# The least total pressure over a decomposing solid

**Lecturer:** Ammonium chloride decomposes according to

$$\mathrm{NH_4Cl(s)} \rightleftharpoons \mathrm{NH_3(g)} + \mathrm{HCl(g)} .$$

At a fixed temperature, equilibrium fixes the product of the two gas pressures. It leaves their ratio free, so the total pressure can take many values. We want the least of them.

**Student:** Before you minimise anything, what are you assuming?

**Lecturer:** Let a pure solid S decompose into two or more gases,

$$\mathrm{S(s)} \rightleftharpoons \sum_i \nu_i\,\mathrm{A}_i\mathrm{(g)}, \qquad \nu_i>0, \qquad \nu=\sum_i \nu_i .$$

The premises are these:

1. The temperature $T$ is fixed and uniform.
2. The gases are ideal, with $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$, where $p^\circ$ is the standard pressure.
3. The solid is pure, and its chemical potential is taken as $\mu_S^\circ$, independent of pressure.
4. This decomposition is the one reaction that occurs.
5. At equilibrium some solid is present.

I write $P=\sum_i p_i$ for the sum of the product-gas pressures.

**Student:** And where does the constraint come from?

**Lecturer:** From the equilibrium condition $\mu_S=\sum_i\nu_i\mu_i$. Inserting the chemical potentials gives

$$\mu_S^\circ-\sum_i\nu_i\mu_i^\circ = RT\sum_i\nu_i\ln\frac{p_i}{p^\circ}.$$

The left side depends on temperature alone. Call it $RT\ln K$. Then

$$\prod_i\left(\frac{p_i}{p^\circ}\right)^{\nu_i}=K .$$

With this convention $K$ is dimensionless. Since $K$ is positive and finite, every $p_i$ is positive.

## Finding the candidate

**Student:** One equation for several pressures. How do you pick out the smallest sum?

**Lecturer:** Change two pressures, $p_i$ and $p_j$, and hold any others fixed. The logarithm of the constraint must not change:

$$\nu_i\frac{dp_i}{p_i}+\nu_j\frac{dp_j}{p_j}=0
\quad\Longrightarrow\quad
dp_j=-\frac{\nu_i\,p_j}{\nu_j\,p_i}\,dp_i .$$

The total then changes by

$$dP=dp_i+dp_j=\left(1-\frac{\nu_i\,p_j}{\nu_j\,p_i}\right)dp_i .$$

At an interior minimum this vanishes for either sign of $dp_i$, so the bracket is zero:

$$\frac{p_i}{\nu_i}=\frac{p_j}{\nu_j}.$$

The argument applies to every pair. All the ratios $p_i/\nu_i$ therefore share one value, $\lambda$. Summing $p_i=\lambda\nu_i$ over the gases gives $P=\lambda\nu$. Mark the candidate with a star:

$$p_i^*=\frac{\nu_i}{\nu}P^* .$$

**Student:** That gives me proportions, but no pressure yet.

**Lecturer:** Put the proportions into the constraint:

$$K=\prod_i\left(\frac{\nu_iP^*}{\nu p^\circ}\right)^{\nu_i}
=\left(\frac{P^*}{\nu p^\circ}\right)^{\nu}\prod_i\nu_i^{\nu_i}.$$

The exponent of the common factor is $\sum_i\nu_i=\nu$. Solving for $P^*$ gives

$$P^*=\nu\,p^\circ\left[\frac{K}{\prod_i\nu_i^{\nu_i}}\right]^{1/\nu}.$$

## Proving that it is the minimum

**Student:** You found a stationary point. It could be a maximum, or a lower value could sit far away from it.

**Lecturer:** Then we compare the candidate with every allowed state, near or far. The tool is the inequality

$$\ln x\le x-1,\qquad x>0 .$$

To prove it, let $f(x)=x-1-\ln x$. Its derivative is $1-1/x$, which is negative for $x<1$ and positive for $x>1$. So $f$ falls until $x=1$ and rises afterwards. Since $f(1)=0$, we have $f(x)\ge0$, with equality at $x=1$ and nowhere else.

Now take any set of pressures that satisfies the equilibrium constraint, and define $x_i=p_i/p_i^*$. Both sets of pressures give the same $K$. Dividing one constraint by the other yields

$$\prod_i x_i^{\nu_i}=1
\quad\Longrightarrow\quad
\sum_i\nu_i\ln x_i=0 .$$

Apply the inequality to each term:

$$0=\sum_i\nu_i\ln x_i\le\sum_i\nu_i(x_i-1)
=\sum_i\frac{\nu_i\,p_i}{p_i^*}-\nu .$$

Because $\nu_i/p_i^*=\nu/P^*$ for every gas, the last expression is

$$\frac{\nu}{P^*}\sum_i p_i-\nu=\nu\left(\frac{P}{P^*}-1\right).$$

Hence $P\ge P^*$. Equality requires every $x_i=1$, so the minimum is reached at one set of pressures:

$$\boxed{P_{\min}=\nu\,p^\circ\left[\frac{K}{\prod_i\nu_i^{\nu_i}}\right]^{1/\nu},
\qquad \frac{p_i}{P_{\min}}=\frac{\nu_i}{\nu}}$$

**Student:** What if an inert gas is present as well?

**Lecturer:** Under the premises it does not enter the constraint. Its pressure is added to $P$, so the full pressure is still at least $P_{\min}$.

## Why the minimum is congruent

**Student:** So far this is algebra. Why should a real vessel choose those proportions?

**Lecturer:** It does so if all the gas comes from the solid. Start with an evacuated vessel of volume $V$ and let an amount $\xi$ of solid decompose. The gas amounts are $n_i=\nu_i\xi$, and the ideal-gas law gives

$$p_i=\frac{n_iRT}{V}=\nu_i\frac{\xi RT}{V}.$$

The pressures are proportional to $\nu_i$, as the minimum requires. The reaction is balanced, so this gas contains the elements in the same ratio as the solid. That is the meaning of congruent vapour here.

**Student:** Can I turn that round? If the gas has the solid's elemental composition, are the pressures in the ratio of the $\nu_i$?

**Lecturer:** Yes, if the formulas of the gases are linearly independent as lists of element counts. The element totals then determine the gas amounts uniquely. For our salt, nitrogen counts the $\mathrm{NH_3}$ molecules and chlorine counts the $\mathrm{HCl}$ molecules. The solid has N:Cl = 1:1, so congruence means $p_{\mathrm{NH_3}}=p_{\mathrm{HCl}}$.

## What the minimum says about stability

**Student:** Suppose a gas line runs below $P_{\min}$. Could a clever mixing ratio still deposit the solid?

**Lecturer:** No. For a gas that need not be at equilibrium, define

$$Q=\prod_i\left(\frac{p_i}{p^\circ}\right)^{\nu_i}.$$

With all $p_i>0$ and $x_i=p_i/p_i^*$ as before, the same steps give

$$\ln\frac{Q}{K}=\sum_i\nu_i\ln x_i\le\nu\left(\frac{P}{P_{\min}}-1\right).$$

If $P<P_{\min}$, the right side is negative and $Q<K$. If one product gas is absent, $Q=0$ and the conclusion is the same. For nonzero pressures the Gibbs energy of decomposition is

$$\Delta_rG=\sum_i\nu_i\mu_i-\mu_S=RT\ln\frac{Q}{K}<0 .$$

Decomposition is therefore favoured at every mixing ratio.

**Student:** Then above $P_{\min}$ the solid must be stable.

**Lecturer:** That does not follow. A gas in the congruent proportions has $p_i=p_i^*P/P_{\min}$, hence

$$\frac{Q}{K}=\left(\frac{P}{P_{\min}}\right)^{\nu}.$$

This exceeds 1 above $P_{\min}$, and deposition is favoured. But at the same $P$ we can make one product gas as scarce as we like. Then $Q$ tends to zero, and decomposition is favoured again. Above $P_{\min}$ the mixing ratio decides.

## An excess of hydrogen chloride

**Student:** Here is my real objection. Added $\mathrm{HCl}$ pushes the decomposition back. Might that lower the total?

**Lecturer:** For the salt, $\nu_{\mathrm{NH_3}}=\nu_{\mathrm{HCl}}=1$ and $\nu=2$. The general result becomes

$$P_{\min}=2p^\circ\sqrt K .$$

Fill the vessel with $\mathrm{HCl}$ at pressure $p_0$, at the final temperature. Then add the salt, neglecting the volume it occupies. Decomposition adds the same pressure $x$ of each gas:

$$p_{\mathrm{NH_3}}=x,\qquad p_{\mathrm{HCl}}=p_0+x .$$

Use the identity

$$(p_{\mathrm{HCl}}+p_{\mathrm{NH_3}})^2
=(p_{\mathrm{HCl}}-p_{\mathrm{NH_3}})^2+4p_{\mathrm{HCl}}\,p_{\mathrm{NH_3}} .$$

The difference of the pressures is $p_0$, and their product is $K(p^\circ)^2$. Therefore

$$P=\sqrt{p_0^2+P_{\min}^2},\qquad
p_{\mathrm{NH_3}}=\frac{P-p_0}{2},\qquad
p_{\mathrm{HCl}}=\frac{P+p_0}{2}.$$

For $p_0>0$ the total lies above $P_{\min}$. You are right that the ammonia pressure falls: since $P<p_0+P_{\min}$, it is less than $P_{\min}/2$. The $\mathrm{HCl}$ already present more than makes up for the fall.

## Numerical illustration

**Student:** Put numbers on it.

**Lecturer:** Take a model of the salt with an assumed equilibrium constant $K$ = 4 × 10⁻⁷ at the vessel temperature, and $p^\circ$ = 10⁵ Pa. The pressures below belong to this model.

In an initially evacuated vessel,

$$P_{\min}=2p^\circ\sqrt K$$

gives 126 Pa, with 63.2 Pa of each gas.

Now repeat the experiment with $\mathrm{HCl}$ initially at $p_0$ = 200 Pa. The formulas for the excess give:

| Quantity | Evacuated start | HCl at the start |
|---|---:|---:|
| NH₃ pressure / Pa | 63.2 | 18.3 |
| HCl pressure / Pa | 63.2 | 218 |
| Total pressure / Pa | 126 | 237 |

**Student:** So the ammonia pressure drops, yet the total rises.

**Lecturer:** And both columns satisfy the same equilibrium constant. In the second, $p_{\mathrm{NH_3}}p_{\mathrm{HCl}}/(p^\circ)^2$ = 4.00 × 10⁻⁷, the assumed $K$. The congruent vapour in the first column has the least total pressure compatible with it.

The plot below shows the total pressure and its two parts at equilibrium against the ammonia pressure, with $K$ held at 4 × 10⁻⁷. The total is least, at 126 Pa, where the curves of the two gases cross, and it rises when either gas is in excess.

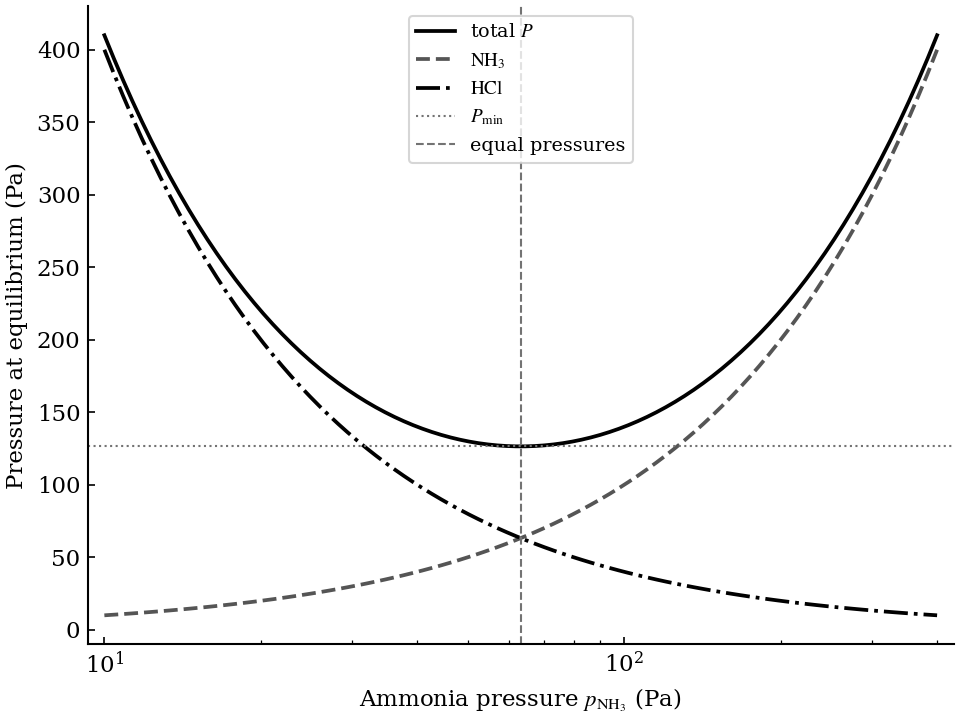

